Twofold axes, obliquity and twin index of a lattice

Conventions

A three-dimensional lattice L consists of the integer combinations of a primitive basis a₁, a₂, a₃. The reciprocal basis b₁, b₂, b₃ has aᵢ·bⱼ = 1 for i = j and 0 otherwise, with no factor 2π. Its integer combinations form the reciprocal lattice L*, which is the set of vectors whose scalar product with every vector of L is an integer. The metric matrix G has the entries aᵢ·aⱼ, and its inverse has the entries bᵢ·bⱼ. The unit matrix is I, and ᵀ marks a transpose.

Write t = u₁a₁ + u₂a₂ + u₃a₃ and g = h₁b₁ + h₂b₂ + h₃b₃, and collect the indices in columns u and h. A vector of L or L* is primitive if its three indices have no common divisor greater than 1. A pair (t, g) consists of a primitive t in L and a primitive g in L* with t·g ≠ 0. The sign of g is chosen to make t·g positive, so that

n = t·g = |t·g| = u₁h₁ + u₂h₂ + u₃h₃

is a positive integer. The pairs (t, g) and (−t, −g) count as one. All operations leave the origin fixed. A twofold axis is any line about which a half-turn maps L onto itself, so fourfold and sixfold axes are included.

Problem 1. What primitivity provides

For a pair (t, g), show that (a) g·x takes every integer value as x runs over L, and (b) λt lies in L if and only if λ is an integer. (c) Give the geometric meaning of n.

Solution

(a) Since h₁, h₂, h₃ have greatest common divisor 1, Bézout's identity supplies integers m₁, m₂, m₃ with h₁m₁ + h₂m₂ + h₃m₃ = 1. The lattice vector x₁ = m₁a₁ + m₂a₂ + m₃a₃ therefore has g·x₁ = 1, and its integer multiples give all other integer values.

(b) The same identity applied to u₁, u₂, u₃ supplies a vector g₁ of L* with g₁·t = 1. If λt lies in L, then λ = g₁·(λt) is an integer. Conversely, an integer multiple of t lies in L.

(c) By (a), the lattice points fill the planes g·x = m, one plane for each integer m, and neighbouring planes are 1/|g| apart. The point t lies in the plane m = n. One period of the lattice row along t thus spans n plane spacings.

Problem 2. The oblique half-turn

To a pair (t, g) assign the linear map

Tx = 2(g·x)t/n − x.   (1)

(a) Describe its action. (b) Find when it maps L onto itself. (c) Find when it preserves lengths.

Solution

(a) Since g·t = n, we have Tt = t. For x in the plane g·x = 0, we have Tx = −x. Because n ≠ 0, the vector t lies outside this plane, and the two together span space. Hence T has the eigenvalues 1, −1, −1, with T² = I and det T = 1. It keeps the row t and reverses the lattice plane normal to g. In the primitive basis its matrix is

M = 2uhᵀ/n − I,   (2)

which depends on the indices and not on the metric.

(b) For x in L, the image Tx lies in L if and only if 2(g·x)t/n does. By Problem 1(b) this means that 2(g·x)/n is an integer. The choice x = x₁, with g·x₁ = 1, requires n to divide 2. Conversely, for n = 1 or 2 the number 2(g·x)/n is an integer for every x in L. Then T maps L into L, and T² = I makes the map onto. So TL = L if and only if n = 1 or 2.

(c) Suppose that T preserves lengths, and hence scalar products. For each x in the plane g·x = 0,

t·x = (Tt)·(Tx) = −t·x,

so t·x = 0. Thus t is normal to the plane, that is, parallel to g. Conversely, let t and g both point along the unit vector e. Then n = |t||g|, and (1) becomes Tx = 2(e·x)e − x, the ordinary half-turn about e. So T preserves lengths if and only if t is parallel to g.

Problem 3. The twofold-axis criterion

Prove that a line through the origin is a twofold axis of L if and only if it carries a pair (t, g) with

t parallel to g and |t·g| = 1 or 2.   (3)

Solution

Suppose that (3) holds. By Problem 2(c), T is the half-turn about the line, and by Problem 2(b) it maps L onto itself. The line is a twofold axis.

For the converse, let the half-turn R about a unit vector e map L onto itself. Choose x in L with e·x ≠ 0, which is possible because L spans space. Then

x + Rx = 2(e·x)e

is a nonzero lattice vector on the axis. Dividing it by the greatest common divisor of its indices gives a primitive t along e.

The half-turn also maps L* onto itself: for q in L* and x in L, the product (Rq)·x = q·(Rx) is an integer. The same construction in L* then gives a primitive g along e. These t and g form a parallel pair, whose map T equals R by Problem 2(c). Since RL = L, Problem 2(b) gives n = 1 or 2.

The two values describe two stackings. For n = 1, every lattice plane normal to the axis has a lattice point on the axis. For n = 2, the first plane cuts the axis at t/2, which is not a lattice point, so the planes with and without a point on the axis alternate.

Problem 4. Obliquity and shear

The obliquity δ of a pair is the angle between t and g, that is, between the row and the normal to the plane. (a) Express δ through the vectors and through the metric. (b) Let R be the half-turn about g, and call RL the twin lattice. Since L = −L, this is also the mirror image of L in the plane normal to g. Show that S = RT is a simple shear and find its amount. (c) Find the action of this shear on reciprocal vectors.

Solution

(a) From |t × g| = |t||g| sin δ and t·g = |t||g| cos δ,

tan δ = |t × g|/|t·g|.   (4)

With |t × g|² = |t|²|g|² − n², |t|² = uᵀGu and |g|² = hᵀG⁻¹h, this becomes

tan²δ = (uᵀGu)(hᵀG⁻¹h)/n² − 1.   (5)

Criterion (3) now separates into an arithmetic condition, n ≤ 2, and a metric condition, δ = 0.

(b) The half-turn is Rx = 2(g·x)g/|g|² − x, so that Rt = 2ng/|g|² − t. Applying R to (1) gives

Sx = (2(g·x)/n)(2ng/|g|² − t) − 2(g·x)g/|g|² + x.

Collecting terms,

Sx = x + 2(g·x)v, with v = g/|g|² − t/n.   (6)

Now v·g = 1 − 1 = 0, so each point moves parallel to the plane g·x = 0, by an amount proportional to its height g·x/|g| above that plane. This is a simple shear. Further,

|v|² = |t|²/n² − 1/|g|² = tan²δ/|g|².

The displacement per unit height is therefore

s = 2|g||v| = 2 tan δ.   (7)

For the half-turn R′ about t, the same steps give R′Tx = x + 2(w·x)t, with w = g/n − t/|t|². Here w·t = 0 and |w||t| = tan δ, so this is a shear of the same amount. In both cases δ measures how far T is from a rigid half-turn.

(c) Scalar products between direct and reciprocal vectors are preserved if reciprocal vectors transform with the inverse transpose of S. Since v·g = 0, the inverse of S = I + 2vgᵀ is I − 2vgᵀ. Hence q goes into

q′ = q − 2(v·q)g.   (8)

Every reciprocal point moves parallel to g.

Problem 5. The twin index

For a pair with any n, let L₀ be the set of points common to L and TL. The twin index Σ is the index of this sublattice in L: one point of L in Σ belongs to L₀. Find Σ, and relate L₀ to the twin lattice RL.

Solution

Because T² = I, a point x of L lies in TL if and only if Tx lies in L. By Problem 2(b) the condition is that n divides 2(g·x).

If n is odd, it shares no factor with 2, and the condition is that n divides g·x. If n is even, the condition is that n/2 divides g·x. In either case L₀ consists of whole lattice planes g·x = m, namely every n-th plane or every (n/2)-th plane. By Problem 1 all integers m occur, and the planes are translates of each other by multiples of x₁. Therefore

Σ = |t·g| for odd t·g,   Σ = |t·g|/2 for even t·g.   (9)

The derivation used the primitivity of t in L and of g in L*. The indices in (9) must therefore be coprime indices in a primitive basis.

If δ = 0, then T = R, and L₀ is the set of points shared by the lattice and its twin. If δ ≠ 0, note that TL₀ = L₀, so that

RL₀ = RTL₀ = SL₀.

The twin then contains a copy of L₀ sheared by 2 tan δ. By (9), Σ = 1 is equivalent to n = 1 or 2. There are thus four cases.

Σ = 1, δ = 0: the half-turn is a symmetry of the lattice.
Σ = 1, δ > 0: the twin lattice is the sheared lattice SL.
Σ > 1, δ = 0: lattice and twin share one point in Σ.
Σ > 1, δ > 0: a sublattice of index Σ recurs in the twin with a shear.

Problem 6. From the axes to the metric symmetry

The metric symmetry is the point group of the lattice. Choose a tolerance τ smaller than a right angle, and accept all pairs with n ≤ 2 and δ ≤ τ. (a) Show that finitely many pairs are accepted. (b) Show that those with δ = 0 fix the metric symmetry. (c) Find the condition under which all accepted pairs become twofold axes of one modified metric. (d) Show that a small τ does not by itself guarantee this condition.

Solution

(a) An accepted pair has |t||g| = n/cos δ ≤ 2/cos τ. If t₀ and g₀ are the shortest nonzero lengths in L and L*, then

|t| ≤ 2/(g₀ cos τ) and |g| ≤ 2/(t₀ cos τ).

A ball contains finitely many points of a lattice, so the list is finite.

(b) By Problem 3 the pairs with δ = 0 give all the twofold axes. The classification theorem for three-dimensional lattices states that the point group is one of seven holohedries, each the product of the inversion and a rotation group generated by its half-turns:

Lattice system    Rotation group    Twofold axes
triclinic         1                 0
monoclinic        2                 1
orthorhombic      222               3, mutually perpendicular
rhombohedral      32                3, coplanar
tetragonal        422               5
hexagonal         622               7
cubic             432               9

The number of axes, together with their arrangement when there are three, identifies the holohedry. The half-turns and the inversion generate it.

(c) The matrices (2) of the accepted pairs have integer entries and generate a group Γ. Suppose that Γ is finite, with N elements, and form the average

G′ = (1/N) × (sum of MᵀGM over all M in Γ).   (10)

Each term is positive definite, so G′ is a metric. Multiplication by a fixed element of Γ permutes the terms, so MᵀG′M = G′ for every M in Γ. Each accepted map T preserves lengths in this metric. By Problem 2(c), each accepted pair then has δ = 0 and is a twofold axis.

Conversely, suppose that some metric is preserved by Γ. Each element sends each basis vector to one of the finitely many lattice vectors of the same length, so Γ is finite. The required condition is therefore that Γ be finite. In that case the holohedry of G′ is called the metric pseudosymmetry at tolerance τ.

(d) Take an orthogonal basis with |a₃| = ℓ|a₁|. The pairs (a₁, b₁) and (a₁, b₁ + b₃) both have n = 1. Their obliquities are 0 and arctan(1/ℓ), so both are accepted for any τ > 0 if ℓ is large enough. By (1), the product of their maps is

x → x + 2(b₃·x)a₁.

Its m-th power is x → x + 2m(b₃·x)a₁, which differs from the identity for every m ≠ 0. Here Γ is infinite, and no metric makes both pairs twofold axes.

Problem 7. A model of pseudocubic rhombohedral LaAlO₃

Take three pseudocubic edges c₁, c₂, c₃ of assumed common length a = 0.38 nm and assumed mutual angle α = 90.1°. Assume also that neighbouring pseudocubic cells alternate between two kinds, so that the lattice translations are p₁c₁ + p₂c₂ + p₃c₃ with integers pᵢ of even sum. All results from here on belong to this model. Write reciprocal vectors as H₁c₁* + H₂c₂* + H₃c₃*, where the cᵢ* are dual to the cᵢ, and put κ = cos α.

(a) Find a primitive basis and the reciprocal lattice. (b) Find n and Σ for the pairs whose columns p and H both point along [1 0 0], [1 1 0], [1 −1 0], [1 1 1], [1 1 −2] or [2 1 0]. (c) Show what goes wrong if (3) is applied to indices of the triple hexagonal cell.

Solution

(a) Put a₁ = c₂ + c₃, a₂ = c₁ + c₃ and a₃ = c₁ + c₂. Then

p₁ = u₂ + u₃ and u₁ = (−p₁ + p₂ + p₃)/2,

with cyclic permutations. Integer u gives integer p of even sum, and conversely, so this basis is primitive. It has |aᵢ|² = 2a²(1 + κ) and aᵢ·aⱼ = a²(1 + 3κ) for i ≠ j. The primitive cell is a rhombohedron of edge 0.5369 nm. Its angle has the cosine (1 + 3κ)/(2(1 + κ)) and equals 60.116°.

The reciprocal indices hᵢ = g·aᵢ obey

h₁ = H₂ + H₃ and H₁ = (−h₁ + h₂ + h₃)/2,

with cyclic permutations. Thus L* consists of the triples H whose entries are all integers or all halves of odd integers.

(b) In each direction take the shortest allowed p and H, convert them to u and h, and use (9).

p           H            u            h            n     Σ
(2,0,0)     (1,0,0)      [−1 1 1]     (0 1 1)      2     1
(1,1,0)     (1,1,0)      [0 0 1]      (1 1 2)      2     1
(1,−1,0)    (1,−1,0)     [−1 1 0]     (−1 1 0)     2     1
(2,2,2)     (½,½,½)      [1 1 1]      (1 1 1)      3     3
(1,1,−2)    (1,1,−2)     [−1 −1 2]    (−1 −1 2)    6     3
(4,2,0)     (2,1,0)      [−1 1 3]     (1 2 3)      10    5

The first three pairs meet the arithmetic condition for a twofold axis, and the last three fail it. None of these entries depends on a or α.

(c) The hexagonal cell has the edges A = a₁ − a₂, B = a₂ − a₃ and C = a₁ + a₂ + a₃, and three times the primitive volume. The edge C is perpendicular to A and B, so it is parallel to its dual vector C* = (b₁ + b₂ + b₃)/3, and C·C* = 1. The hexagonal indices [0 0 1] and (0 0 1) thus seem to satisfy (3). But C*·a₁ = 1/3, so C* is not in L*. The primitive reciprocal vector is 3C*, which gives n = 3. The line along C is not a twofold axis.

Problem 8. Obliquities in the model

Find δ in closed form for any pair whose columns p and H are proportional, and evaluate it for the pairs of Problem 7. Directions are given in pseudocubic indices from here on.

Solution

Let J be the 3 × 3 matrix with every entry 1. The metric of the pseudocubic edges is

P = a²[(1 − κ)I + κJ].

Its eigenvalue is a²λ₁ along (1,1,1) and a²λ₂ in the perpendicular plane, where λ₁ = 1 + 2κ and λ₂ = 1 − κ. It is positive definite for −1/2 < κ < 1. The lengths are |t|² = pᵀPp and |g|² = HᵀP⁻¹H, and n = pᵀH.

The fraction of pᵀp that lies along (1,1,1) is

ξ = (p₁ + p₂ + p₃)²/(3pᵀp),

and H has the same fraction. Since n² = (pᵀp)(HᵀH) for proportional columns,

|t|²|g|²/n² = [ξλ₁ + (1 − ξ)λ₂][ξ/λ₁ + (1 − ξ)/λ₂] = 1 + ξ(1 − ξ)(λ₁ − λ₂)²/(λ₁λ₂).

The left side is 1 + tan²δ, and λ₁ − λ₂ = 3κ. Hence

tan δ = 3|κ| √[ξ(1 − ξ)] / √[(1 + 2κ)(1 − κ)].   (11)

For [1 −1 0] and [1 1 −2], ξ = 0, and for [1 1 1], ξ = 1. These three pairs have δ = 0 at every α.

For [1 0 0], ξ = 1/3, and for [1 1 0], ξ = 2/3. Both give ξ(1 − ξ) = 2/9, so they share the obliquity δ₁, with

tan δ₁ = √2 |κ| / √[(1 + 2κ)(1 − κ)].   (12)

As α approaches a right angle, the ratio of δ₁ to the departure of α from the right angle tends to √2. In the model δ₁ = 0.1415°.

For [2 1 0], ξ = 3/5 and δ = 0.1471°. This pair has Σ = 5, so it is not a candidate for a twofold axis at any tolerance.

Problem 9. Metric symmetry of the model

Find all pairs with n ≤ 2 that are accepted at τ = 0.05° and at τ = 1°. Prove that the lists are complete, and give the symmetry that each defines.

Solution

First take κ = 0, and call the obliquity in this cubic lattice δ₀. The integer pᵀp has the parity of p₁ + p₂ + p₃, so it is even and at least 2. The number 4HᵀH is an integer and at least 3. Hence |t|²|g|² = (pᵀp)(HᵀH) is a multiple of 1/2 and at least 3/2. Now use

tan²δ₀ = (|t|²|g|² − n²)/n².

For n = 1 this is at least 1/2. For n = 2 it is either 0 or at least 1/8.

The value 0 requires (pᵀp)(HᵀH) = 4. Since HᵀH ≥ 3/4, this leaves pᵀp = 4 or 2, with H parallel to p. These are the three ⟨1 0 0⟩ pairs and the six ⟨1 1 0⟩ pairs. Every other pair with n ≤ 2 has δ₀ ≥ arctan(1/√8) = 19.47°.

Next deform the cubic lattice into the model, by stretching it by √λ₁ along [1 1 1] and by √λ₂ across that line. Indices and n do not change. A direct vector at an acute angle θ to the line turns to the angle θ′, where tan θ′ = k tan θ and k = √(λ₂/λ₁). Then

|tan(θ′ − θ)| = |k − 1| tan θ/(1 + k tan²θ) ≤ |k − 1|/(2√k),

because 1 + k tan²θ ≥ 2√k tan θ. Vectors along or across the line do not turn. Call the last bound tan η. Reciprocal vectors obey the same relation with 1/k in place of k, which leaves the bound unchanged. Each of t and g turns by at most η, so the triangle inequality for angles gives

|δ − δ₀| ≤ 2η = 0.150°.

In the model, every pair with n ≤ 2 outside the nine therefore has δ ≥ arctan(1/√8) − 2η = 19.32°, which exceeds both tolerances. By Problem 8 the nine divide as follows:

δ = 0: [1 −1 0], [0 1 −1], [−1 0 1].
δ = δ₁: [1 0 0], [0 1 0], [0 0 1], [0 1 1], [1 0 1], [1 1 0].

The tolerance 0.05° is below δ₁, so it accepts the first three pairs. They are coplanar, since all are perpendicular to c₁ + c₂ + c₃. By Problem 6(b) the metric symmetry is rhombohedral, with the rotation group 32 of order 6.

The tolerance 1° is above δ₁, so it accepts all nine. In pseudocubic coordinates their maps have the matrices 2ppᵀ/(pᵀp) − I. These are the half-turns of a cube and generate the finite group 432 of order 24, so the average (10) applies.

Average P first over the identity and the three ⟨1 0 0⟩ half-turns. Each off-diagonal entry occurs twice with each sign and cancels, leaving a²I. The other rotations of the cube leave a²I unchanged. The averaged metric is therefore that of a cube of edge a, and the metric pseudosymmetry is cubic.

The comparison of δ₁ with τ thus decides the symmetry, and the plot makes it over a range of α: it shows δ₁ from (12) and the lower bound arctan(1/√8) − 2η for all pairs with n ≤ 2 outside the nine. The bound stays well above both tolerances, so the result is cubic where δ₁ lies below a tolerance line and rhombohedral where it lies above, the change coming when α departs from a right angle by about τ/√2. The model, at α = 90.1°, falls between the crossings for τ = 0.05° and τ = 1°.

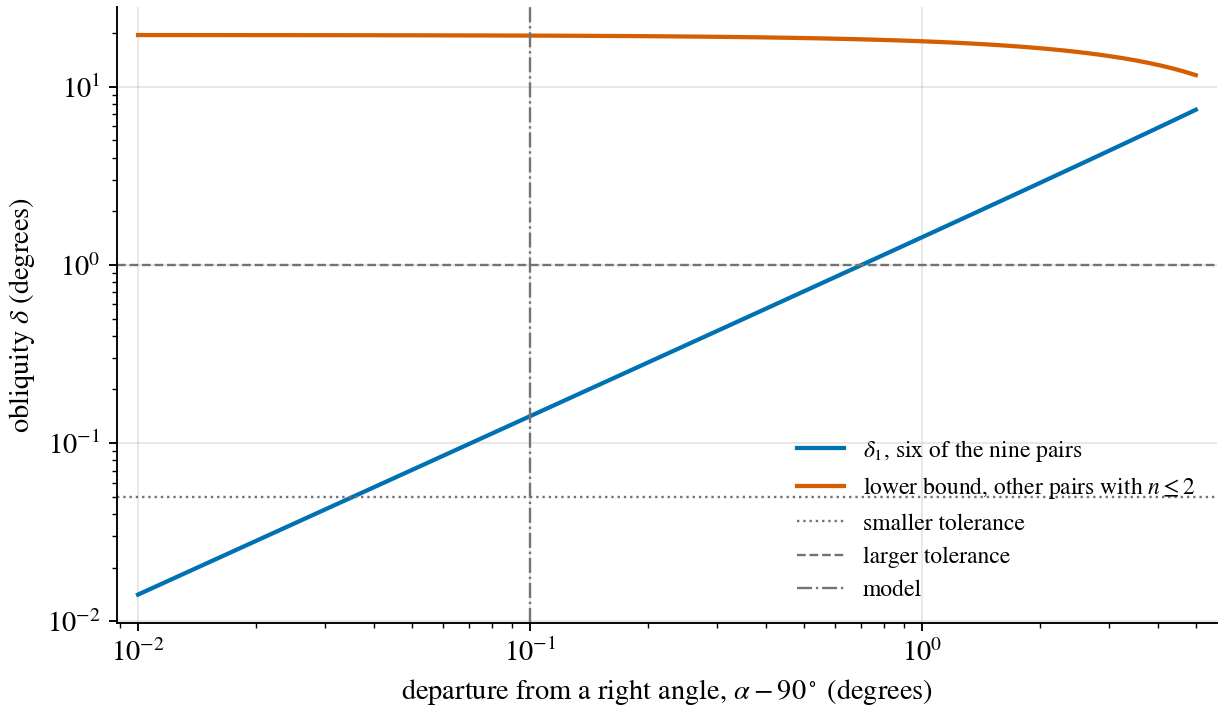

Problem 10. Twins of the model

(a) Give the index and shear of the twins on the six pairs with δ = δ₁, and find where they place the threefold axis. (b) Compare the twins on [1 1 1] and [1 1 −2]. (c) For the twin on the (1 0 0) plane, find the splitting of the reciprocal lattice points, and evaluate it for the point (0,1,1).

Solution

(a) All six pairs have n = 2, so Σ = 1 and the twin lattice is SL. By (7) and (12) the shear is s = 2 tan δ₁ = 0.00494. The row t and its image Rt lie on opposite sides of g, each at the angle δ₁, so they enclose 2δ₁ = 0.283°.

The threefold axis of L is along d = c₁ + c₂ + c₃. That of the twin is along Rd = S(Td), the sheared image of Td. The matrices of Problem 9 give

Td = c₁ − c₂ − c₃ for [1 0 0], and Td = −c₁ + c₂ + c₃ for [0 1 1].

These vectors lie on the same body diagonal. By cyclic permutation, [0 1 0] and [1 0 1] lead to a second diagonal, and [0 0 1] and [1 1 0] to a third. With the original diagonal there are four, equal to the ratio 24/6 of the two group orders. Each of the three new diagonals is reached by two of the six pairs.

(b) Both pairs have δ = 0, with n = 3 and n = 6. The directions [1 1 1], [1 −1 0] and [1 1 −2] are mutually perpendicular, so the half-turn about the third is the product of the half-turns about the first two. The half-turn about [1 −1 0] maps L onto itself. The two twin lattices are therefore identical and must have the same index. The odd and even branches of (9) both give Σ = 3, as required.

(c) Here t = 2c₁, g = c₁* and n = 2, so v = c₁*/|c₁*|² − c₁. The inverse metric is

P⁻¹ = [I − κJ/(1 + 2κ)]/(a²(1 − κ)).

It gives

|c₁*|² = (1 + κ)/[a²(1 − κ)(1 + 2κ)],
c₁*·c₂* = c₁*·c₃* = −κ|c₁*|²/(1 + κ).

For q = Q₁c₁* + Q₂c₂* + Q₃c₃* the terms in Q₁ cancel in v·q, leaving v·q = −κ(Q₂ + Q₃)/(1 + κ). By (8), the twin has a reciprocal point at q′, where

q′ − q = 2κ(Q₂ + Q₃)c₁*/(1 + κ).   (13)

Points with Q₂ + Q₃ = 0 coincide with points of the twin. All others are split along the normal to the twin plane.

For q = c₂* + c₃* the separation is 4|κ||c₁*|/(1 + κ) = 0.0184 nm⁻¹. This q is perpendicular to t, so (8) reduces to q′ = q − 2(g·q)g/|g|², the mirror image of q in the twin plane. The two points have equal |q| and hence equal Bragg angles. The vectors t, g and q are coplanar, all being perpendicular to c₂ − c₃, so q is inclined to the twin plane by δ₁. The two reciprocal vectors of this index-1 twin therefore enclose twice the obliquity, 2δ₁ = 0.283°.